# Counting levels of an open 4d shell: a five-state model

## Statement and conventions

Sn$^{10+}$ has 40 electrons: 36 in closed subshells and four in $4d^4$. Closed subshells have zero angular momentum, so the open shell alone fixes the count.

- Angular momenta are in units of $\hbar$.
- A *level* is one multiplet of $2J+1$ states with a common $J$.
- $D(M)$ is the number of Slater determinants of the configuration with $\sum(m_\ell+m_s)=M$.

**Claim.** The number of levels is $D(0)$ for even $N$ and $D(1/2)$ for odd $N$.

**Proof.** The determinants span a space closed under rotations, which splits into multiplets with $M=-J,\dots,J$. For even $N$ each $J$ is an integer, and each multiplet contains $M=0$ once. For odd $N$ each $J$ is half-integer, and each multiplet contains $M=1/2$ once. $\square$

The count needs no energies. A rotationally invariant Hamiltonian within the configuration gives as many distinct energies as levels, provided no two levels coincide.

## Smallest open shell with even $N$: $p^2$

An $s$ shell with two electrons is closed, so $p^2$ comes first. Choosing two of its six spin-orbitals gives 15 determinants. Write $(m^\sigma,m'^{\sigma'})$ for a normalised determinant with its spin-orbitals in that order; exchanging them changes the sign. The determinants with $M=0$ are

$$a=(1^+,-1^-),\quad b=(0^+,-1^+),\quad c=(0^+,0^-),\quad d=(1^-,-1^+),\quad e=(1^-,0^-).$$

Hence $D(0)=$ 5. Take the model Hamiltonian

$$H=\kappa\,\mathbf L^2+B\,\mathbf L\cdot\mathbf S .$$

Use $\mathbf L^2=L_-L_++L_z^2+L_z$ and $\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12(L_+S_-+L_-S_+)$. For $\ell=1$ each allowed orbital step carries a factor $\sqrt2$. Then

$$\mathbf L^2a=2a+2c,\quad \mathbf L^2c=2a+4c-2d,\quad \mathbf L^2d=-2c+2d,\quad \mathbf L^2b=2b,\quad \mathbf L^2e=2e,$$

$$\mathbf L\cdot\mathbf S\,a=\mathbf L\cdot\mathbf S\,d=\frac{b+e}{\sqrt2},\qquad \mathbf L\cdot\mathbf S\,c=0,$$

$$\mathbf L\cdot\mathbf S\,b=-b+\frac{a+d}{\sqrt2},\qquad \mathbf L\cdot\mathbf S\,e=-e+\frac{a+d}{\sqrt2}.$$

**Closed solution.**

1. $(a-c-d)/\sqrt3$ has $\mathbf L^2=0$ and $\mathbf L\cdot\mathbf S=0$, so $E=0$.
2. $(a+2c-d)/\sqrt6$ has $\mathbf L^2=$ 6 and $\mathbf L\cdot\mathbf S=0$, so $E=6\kappa$.
3. $w=(b-e)/\sqrt2$ has $\mathbf L^2=$ 2 and $\mathbf L\cdot\mathbf S=-1$, so $E=2\kappa-B$.
4. $t=(a+d)/\sqrt2$ and $u=(b+e)/\sqrt2$ have $\mathbf L^2=$ 2. Between them
$$\mathbf L\cdot\mathbf S=\begin{pmatrix}0&\sqrt2\\ \sqrt2&-1\end{pmatrix},\qquad x^2+x-2=0,\qquad x=1,\,-2,$$
so $E=2\kappa+B$ and $E=2\kappa-2B$.

For $L=S=1$, $\mathbf L\cdot\mathbf S=\tfrac12[J(J+1)-4]$ equals $-2,-1,1$ at $J=0,1,2$. This labels the triplet levels. With assumed parameters $\kappa=$ 1 eV and $B=$ 0.2 eV:

| Level | Energy | Value (eV) | $2J+1$ |
|---|---|---|---|
| $^1S_0$ | $0$ | 0 | 1 |
| $^3P_0$ | $2\kappa-2B$ | 1.60 | 1 |
| $^3P_1$ | $2\kappa-B$ | 1.80 | 3 |
| $^3P_2$ | $2\kappa+B$ | 2.20 | 5 |
| $^1D_2$ | $6\kappa$ | 6 | 5 |

The five energies are distinct, one for each $M=0$ determinant. The degeneracies add up to 15, the full number of determinants. The model therefore shows the claim exactly.

## The same count for $4d^4$

The ten $d$ spin-orbitals have $m=m_\ell+m_s$ equal to $\pm5/2$ once, $\pm3/2$ twice and $\pm1/2$ twice. Split this list into

- six values $\pm5/2,\pm3/2,\pm1/2$;
- four values $\pm3/2,\pm1/2$.

Let $\alpha_k(M)$ and $\beta_n(M)$ count the ways to choose $k$ values from the first set and $n$ from the second with sum $M$. Both are even in $M$. Direct listing gives, for ascending $M\ge0$ in unit steps:

| Choice | First $M$ | Counts |
|---|---|---|
| $\alpha_1$ | $1/2$ | 1, 1, 1 |
| $\alpha_2=\alpha_4$ | $0$ | 3, 2, 2, 1, 1 |
| $\alpha_3$ | $1/2$ | 3, 3, 2, 1, 1 |
| $\beta_1=\beta_3$ | $1/2$ | 1, 1 |
| $\beta_2$ | $0$ | 2, 1, 1 |

Also $\alpha_0=\beta_0=\beta_4=1$ at $M=0$. The equalities follow by exchanging chosen and unchosen values, since each set sums to zero.

For $N=4$, $D(0)=\sum_k\sum_M\alpha_k(M)\,\beta_{4-k}(-M)$:

| $k$ | Contribution | Value |
|---|---|---|
| 0 | $1$ | 1 |
| 1 | $1+1+1+1$ | 4 |
| 2 | $3\cdot2+2(2\cdot1+2\cdot1)$ | 14 |
| 3 | $2(3+3)$ | 12 |
| 4 | $3$ | 3 |

The sum is **34 levels** for the $4d^4$ configuration of Sn$^{10+}$, out of $\binom{10}{4}=$ 210 states.

For odd $N$, take $4d^3$ at $M=1/2$. The contributions for $k=0,1,2,3$ are $1$, $6$, $9$ and $3$, giving 19 levels.

## Gaussian estimate

Let a subshell have $g=4\ell+2$ spin-orbitals with values $m_i$. Give all determinants equal weight. The occupations $n_i$ satisfy

$$\langle n_i\rangle=\frac Ng,\qquad \langle n_in_j\rangle=\frac{N(N-1)}{g(g-1)}\quad(i\ne j).$$

Since $\sum_i m_i=0$, also $\sum_{i\ne j}m_im_j=-\sum_i m_i^2$. Therefore $\langle M\rangle=0$ and

$$\sigma^2=\langle M^2\rangle=\frac{N(g-N)}{g-1}\,v,\qquad v=\frac1g\sum_i m_i^2=\frac{\ell(\ell+1)}3+\frac14 .$$

For $d$ electrons $v=9/4$ and $g=10$, hence

$$\sigma^2=\frac{N(10-N)}4 .$$

Now replace $D(M)$ by a Gaussian with this variance and total $\binom{10}{N}$. Allowed $M$ values are one unit apart, so its density at $M$ estimates $D(M)$. For $1\le N\le9$:

$$n_{\rm lev}\approx\frac{\binom{10}{N}}{\sqrt{\pi N(10-N)/2}}\times\begin{cases}1,&N\text{ even},\\[2pt]\exp\!\left[-\dfrac1{2N(10-N)}\right],&N\text{ odd}.\end{cases}$$

The exponential for odd $N$ is $\exp(-M^2/2\sigma^2)$ at $M=1/2$.

For $p^2$, $v=11/12$ and $\sigma^2=22/15$; the estimate is $\binom62/\sqrt{2\pi\sigma^2}$.

## Comparison

| Configuration | $\sigma^2$ | Exact count | Gaussian estimate | Relative deviation (%) |
|---|---|---|---|---|
| $p^2$ | 1.47 | 5 | 4.94 | −1.2 |
| $4d^3$ | 5.25 | 19 | 20.4 | 7.4 |
| $4d^4$ | 6 | 34 | 34.2 | 0.59 |

The equality between levels and states at $M=0$ or $M=1/2$ follows from rotational symmetry. The Gaussian formula adds a replacement of the discrete distribution, which accounts for the deviations in the last column.

The Gaussian nearly meets the exact count at $M=0$, but runs above it at $M=\pm1$ and below it at $M=\pm4$. Plotted is $D(M)$ for $4d^4$, with the points counted exactly and the curve drawn for $\sigma^2=$ 6 and a total of 210 determinants.

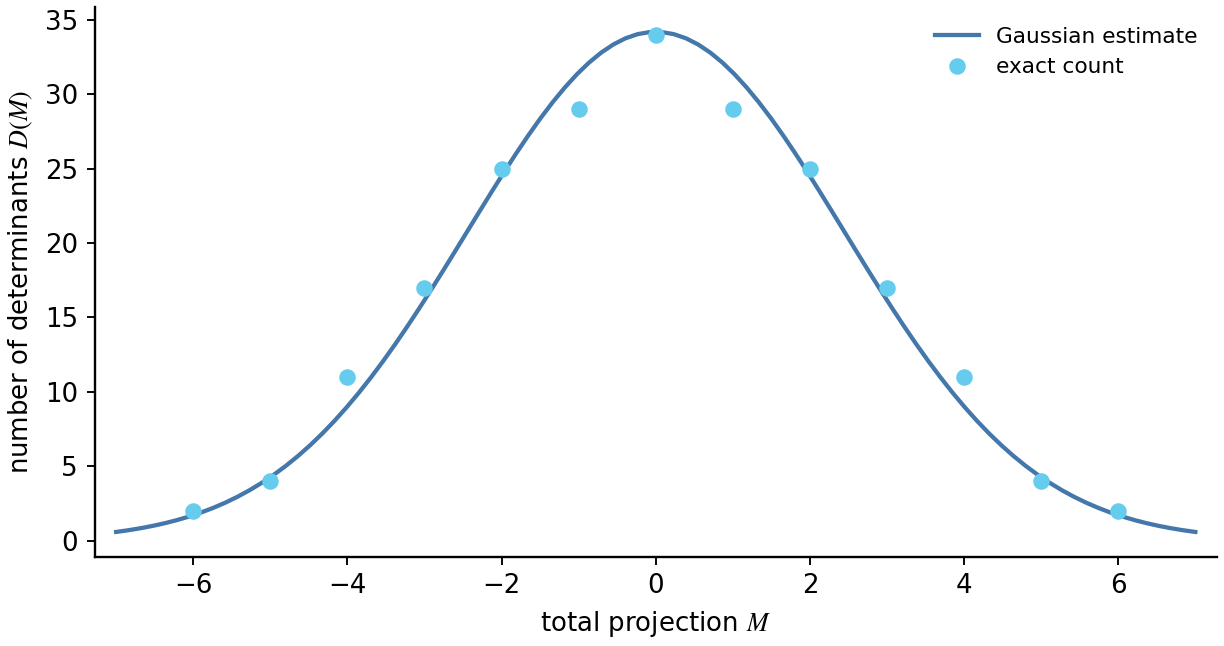

